# Spin-orbit splittings from a graphical construction

We consider one electron in an isolated atomic shell with the model spin-orbit energy $\zeta\,\mathbf L\cdot\mathbf S$, where $\mathbf L$ and $\mathbf S$ are the orbital and spin angular momenta, $\zeta>0$ is the coupling strength and $\hbar=1$. For a complete shell of orbital quantum number $l$, squaring $X=\mathbf L\cdot\mathbf S$ gives $4X^2=l(l+1)-2X$. The allowed energies, in units of $\zeta$, are therefore the positions where a parabola meets a straight line (Fig. 1).

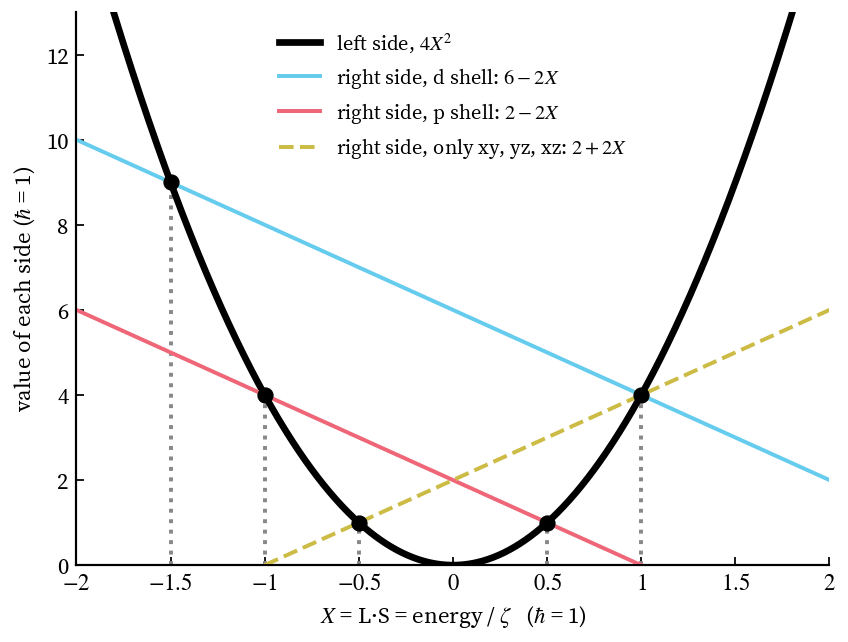

**Figure 1. Spin-orbit levels as intersections.** The black parabola is common to all cases. Solid lines represent complete p (red) and d (blue) shells; the dashed line represents a d shell restricted to xy, yz and xz, as in a strong cubic crystal field, to leading order in $\zeta$ over the crystal-field splitting. Black dots mark the solutions, and dotted lines lead down to their energies. The curves are exact for this one-electron model.

The construction also gives the splitting of an f shell, which is not drawn. The two solid lines are parallel, and each pair of crossings is centred on $X=-1/4$. Changing $l$ shifts the line vertically but leaves this centre fixed. For $l=3$, the line lies six units above the blue one and reaches the right edge of the frame at 8. A ruler laid along it meets the right arm of the parabola at the upper level, $X_+$. The lower level is outside the frame, but the fixed centre places it at $-1/2-X_+$. The splitting is thus $(2X_++1/2)\zeta$, which the ruler reading turns into $3.5\,\zeta$, or 0.35 eV for an illustrative $\zeta$ of 0.10 eV.

Distances from $X=0$ also give the number of states in each level. Because $\mathbf L\cdot\mathbf S$ has zero trace, the levels balance about zero like weights on a lever, with fewer states on the longer arm. The 14 f states accordingly divide into eight above and six below.

The same balance shows what the crystal field does to the level order. The p shell and the restricted d set each hold six states and have equal splittings in units of their own $\zeta$. In both, the crossing farther from zero holds two states and the nearer one four. Between the red and dashed lines, however, the longer arm changes sides, so the pair and the quartet exchange places in energy. The cause is the reversed slope: within xy, yz and xz alone, the components of $\mathbf L$ obey commutation relations of opposite sign to those of a complete shell.